## Liquidus curvature at a congruently melting silicide

### Premises and conventions

Let $x$ be the mole fraction of silicon in a binary liquid of a metal M and silicon. At fixed pressure the liquid has the Gibbs energy $G_l(x,T)$ **per mole of atoms**. A prime denotes a derivative with respect to $x$ at constant $T$. The solid silicide has the single composition $x_0$ and the Gibbs energy $G_s(T)$, also per mole of atoms. It melts congruently at $T_m$, so that $G_l(x_0,T_m)=G_s(T_m)$. The distance from the compound composition is $\delta=x-x_0$.

The chemical potentials in the liquid are $\mu_M=G_l-xG_l'$ and $\mu_{Si}=G_l+(1-x)G_l'$. One mole of atoms of the solid contains $1-x_0$ moles of M and $x_0$ moles of Si. Equilibrium between the solid and a liquid of composition $x$ therefore requires $(1-x_0)\mu_M+x_0\mu_{Si}=G_s$, or

$$G_l(x,T)+(x_0-x)\,G_l'(x,T)=G_s(T). \tag{1}$$

The left side is the tangent to the liquid curve at $x$, read off at $x_0$. The liquidus $T(x)$ is the solution of (1).

In an ideal, fully mixed liquid the mixing species are single atoms of M and Si. With the Gibbs energies $G_M$ and $G_{Si}$ of the pure liquids,

$$G_l=(1-x)G_M+xG_{Si}+RT\,[x\ln x+(1-x)\ln(1-x)],\qquad G_l''=\frac{RT}{x(1-x)}. \tag{2}$$

Two heats of fusion will appear. $H_m$ is the heat per mole of atoms and $H_f$ the heat per mole of formula units. If the formula unit contains $n$ atoms, $H_f=nH_m$.

The numerical setting is a model compound with the stoichiometry of NiSi, so $x_0=1/2$ and $n=2$. Its thermodynamic data are assumed: congruent melting at $T_m=$ 1250 K with $H_f=$ 80 kJ per mole of formula units. The question is how far below $T_m$ the liquidus lies for a melt with $x=$ 0.60.

### An incorrect attempt

**The derivation in this section is wrong, and so is its result.** It contains one faulty line, which is identified further below.

Subtract both sides of (1) from $G_l(x_0,T)$:

$$G_l(x_0,T)-\left[G_l(x,T)+(x_0-x)G_l'(x,T)\right]=G_l(x_0,T)-G_s(T). \tag{W1}$$

The left side is the height of the liquid curve above its own tangent, measured at $x_0$. To leading order in $\delta$ it is

$$\tfrac12\,G_l''(x_0,T_m)\,\delta^2=\frac{RT_m\,\delta^2}{2x_0(1-x_0)}. \tag{W2}$$

The right side is the free energy of fusion at the compound composition. It vanishes at $T_m$, and its slope there is minus the entropy of fusion. The heat of fusion is inserted as it was given:

$$G_l(x_0,T)-G_s(T)\simeq H_f\,\frac{T_m-T}{T_m}. \tag{W3}$$

Equating (W2) and (W3) yields

$$T_m-T=\frac{RT_m^2\,\delta^2}{2H_f\,x_0(1-x_0)}\qquad\text{(wrong)}. \tag{W4}$$

For the model compound (W4) puts the liquidus 3.25 K below the melting point at $x=$ 0.60. This number is wrong.

### The symptom

A dimensional check finds nothing, because $H_f$ and $RT_m$ are both expressed in joules per mole. The symptom appears when the compound is given another name.

The formulas MSi and M$_2$Si$_2$ describe the same solid. Its composition is still $x_0=1/2$, its melting point is still $T_m$, and the melt above it is unchanged. The liquidus must therefore be unchanged too. A mole of M$_2$Si$_2$ units, however, contains twice as many atoms as a mole of MSi units, so its heat of fusion is $2H_f$. Inserted into (W4), this heat gives a depression of 1.62 K in place of 3.25 K.

A physical temperature has changed because a formula was written differently. Equation (W4) contains $H_f$, which depends on the choice of formula unit, and nothing that compensates for this choice. It cannot be right.

### The faulty line

Lines (W1) and (W2) are sound. Every term in them refers to one mole of atoms, since $G_l$ was defined that way and the ideal entropy in (2) is that of one mole of mixed atoms.

The fault is in **(W3)**. Its left side is a difference of Gibbs energies per mole of atoms. Its right side is a free energy of fusion per mole of formula units, which is $n$ times larger. The correct line is

$$G_l(x_0,T)-G_s(T)\simeq H_m\,\frac{T_m-T}{T_m}=\frac{H_f}{n}\,\frac{T_m-T}{T_m}. \tag{3}$$

With $H_f/n$ the symptom disappears: going from MSi to M$_2$Si$_2$ doubles both $H_f$ and $n$, and the quotient stays the same.

### The mended derivation

The derivation is now carried out for a general liquid, with all quantities per mole of atoms. The premises are that $G_l$ and $G_s$ are smooth near $(x_0,T_m)$, that $G_l''(x_0,T_m)>0$, and that $H_m>0$.

**Step 1: the equilibrium function.** Define

$$F(x,T)=G_l(x,T)+(x_0-x)G_l'(x,T)-G_s(T),$$

so that the liquidus obeys $F=0$. The point $(x_0,T_m)$ lies on it.

**Step 2: the derivative with respect to composition.** The terms in $G_l'$ cancel:

$$\frac{\partial F}{\partial x}=G_l'-G_l'+(x_0-x)G_l''=(x_0-x)\,G_l''(x,T). \tag{4}$$

This derivative vanishes at $x_0$.

**Step 3: the derivative with respect to temperature.** Since $\partial G/\partial T=-S$, at $(x_0,T_m)$

$$\frac{\partial F}{\partial T}=-(S_l-S_s)=-\frac{H_m}{T_m}. \tag{5}$$

The last equality follows from $G_l=G_s$ at $T_m$, which makes the enthalpy difference $H_m$ equal to $T_m(S_l-S_s)$. The entropies are per mole of atoms, and therefore $H_m$ is as well.

**Step 4: slope and curvature.** Because (5) is not zero, the implicit function theorem provides a smooth liquidus $T(x)$ near $x_0$, with

$$\frac{dT}{dx}=-\frac{\partial F/\partial x}{\partial F/\partial T}.$$

By (4) the slope is zero at $x_0$. In the second derivative at $x_0$, the terms that contain the slope or $\partial F/\partial x$ vanish. What remains is

$$\frac{d^2T}{dx^2}\bigg|_{x_0}=-\frac{\partial^2F/\partial x^2}{\partial F/\partial T}=-\frac{T_m\,G_l''(x_0,T_m)}{H_m}, \tag{6}$$

where $\partial^2F/\partial x^2=-G_l''$ at $x_0$ follows from (4). The curvature is negative, so the congruent point is a local maximum of the liquidus.

**Step 5: the result.** Taylor's theorem gives, to second order in $\delta$,

$$\boxed{\,T_m-T=\frac{T_m\,G_l''(x_0,T_m)}{2H_m}\,(x-x_0)^2\,} \tag{7}$$

and for the ideal liquid, with (2),

$$\boxed{\,T_m-T=\frac{RT_m^2\,(x-x_0)^2}{2H_m\,x_0(1-x_0)}\,} \tag{8}$$

A heat quoted per mole of formula units enters through $H_m=H_f/n$. The wrong equation (W4) therefore gives $1/n$ of the depression in (8). For a monosilicide this is one half.

### Two checks

**A closed liquidus.** Suppose that the liquid of composition $x_0$ and the solid have equal heat capacities. The free energy of fusion is then $H_m(1-T/T_m)$ at every temperature considered. For the ideal liquid, the height of the curve above its tangent is $RT\,D(x)$ without expansion in $\delta$, where

$$D(x)=x_0\ln\frac{x_0}{x}+(1-x_0)\ln\frac{1-x_0}{1-x}. \tag{9}$$

Equating the two expressions and solving for $T$ gives

$$T(x)=\frac{T_m}{1+RT_mD(x)/H_m}. \tag{10}$$

Near $x_0$, $D\simeq\delta^2/[2x_0(1-x_0)]$, and (10) reduces to (8).

At $x=$ 0.60 equation (10) gives a depression of 6.59 K, while the parabola (8) gives 6.50 K. The wrong value was 3.25 K. At the wrong liquidus temperature the tangent passes below the solid's Gibbs energy by 108 J per mole of atoms. Equilibrium requires this distance to be zero.

**Mass action per formula unit.** The same liquidus can be obtained with the formula unit as the basis throughout. For $x_0=1/2$ the melting reaction is

$$\mathrm{MSi(s)}\rightarrow \mathrm{M(l)}+\mathrm{Si(l)}.$$

In the ideal liquid the activities are $1-x$ and $x$, so the equilibrium constant is $K=x(1-x)$. Its value at $T_m$ is $1/4$. An ideal liquid has no heat of mixing, and the reaction enthalpy per mole of formula units is therefore $H_f$. With equal heat capacities as before, van 't Hoff's equation integrates to

$$\ln[4x(1-x)]=-\frac{H_f}{R}\left(\frac1T-\frac1{T_m}\right). \tag{11}$$

Since $4x(1-x)=1-4\delta^2$, the leading order is

$$T_m-T=\frac{4RT_m^2\,\delta^2}{H_f}=\frac{2RT_m^2\,\delta^2}{H_m}.$$

This agrees with (8) at $x_0=1/2$. Here $H_f$ is the right heat, because the reaction releases two moles of atoms into the liquid and the logarithm contains both activities. Equation (W4) would give $2RT_m^2\delta^2/H_f$: it counts the heat of two moles of atoms but the mixing free energy of one.

### The size of the error in the NiSi setting

To see how the error scales in a non-ideal liquid, add the term $\Omega x(1-x)$ to the Gibbs energy in (2). The interaction parameter $\Omega$ is taken as independent of temperature and assumed to be −50 kJ per mole of atoms. At $x_0=1/2$,

$$G_l''(x_0,T_m)=4RT_m-2\Omega. \tag{12}$$

A negative $\Omega$ raises $G_l''$ and sharpens the maximum. The melting point and the heat of fusion at $x_0$ are kept at the same assumed values, so that only $G_l''$ differs between the two liquids in (7). The added term changes the height of the curve above its tangent by $-\Omega\delta^2$. With equal heat capacities the closed liquidus becomes

$$T(x)=\frac{H_m+\Omega\delta^2}{H_m/T_m+R\,D(x)}. \tag{13}$$

The depressions $T_m-T$ at $x=$ 0.60 are as follows.

| Model liquid | $G_l''$ (kJ/mol) | With the slip (K) | Equation (7) (K) | Closed liquidus (K) |
|---|---:|---:|---:|---:|
| Ideal | 41.6 | 3.25 | 6.50 | 6.59 |
| Interacting | 142 | 11.1 | 22.1 | 22.1 |

Relative to (7), the slip places the liquidus too high by 3.25 K in the ideal liquid and by 11.1 K in the interacting one. The ratio is two in both rows, because $G_l''$ cancels from it. The error in kelvin grows in proportion to $G_l''$ and to $\delta^2$.

The slip can also change the predicted phases. Let the ideal melt with $x=$ 0.60 be held 5 K below $T_m$, with the monosilicide as the only solid in the model. By (8), the liquid in equilibrium with the solid lies at the distance

$$\delta_L=\sqrt{\frac{2H_m\,(T_m-T)}{T_m\,G_l''}} \tag{14}$$

from $x_0$. This gives $\delta_L=$ 0.0877, which is smaller than the melt's own distance of 0.10. The melt lies outside the two-phase range and is entirely liquid. Replacing $H_m$ by $H_f$ enlarges $\delta_L$ by the factor $\sqrt2$, to 0.124. The melt then appears to lie inside the two-phase range, and the lever rule assigns the fraction $(\delta_L-\delta)/\delta_L$ of all atoms to the solid. The slip thus predicts 19.4 percent solid where the mended equation predicts none.

The two liquidus curves touch at the congruent point and separate on both sides of it, the mended one falling more steeply. They are drawn for the ideal liquid with $x_0=1/2$, $T_m=$ 1250 K and $H_f=$ 80 kJ per mole of formula units. The marked lines cross at the held melt, which lies above the mended liquidus but below the one with the slip.

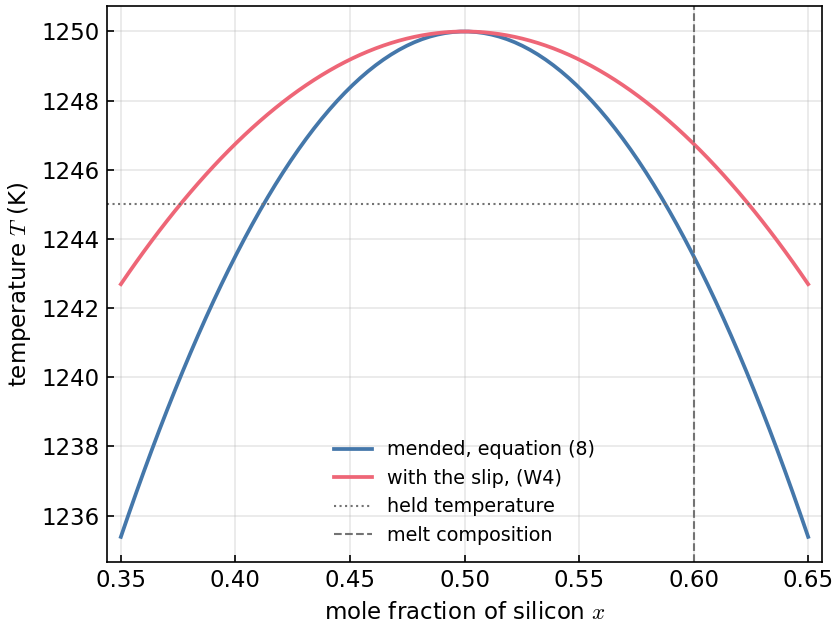

The same mistake can be made in reverse. If $G_l''$ and the liquidus curvature are known, (6) yields

$$H_m=\frac{T_m\,G_l''(x_0,T_m)}{\left|d^2T/dx^2\right|_{x_0}}$$

per mole of atoms. Labelled as a heat per mole of NiSi formula units, this value is too small by a factor of two. The heat per mole of formula units is $H_f=2H_m$.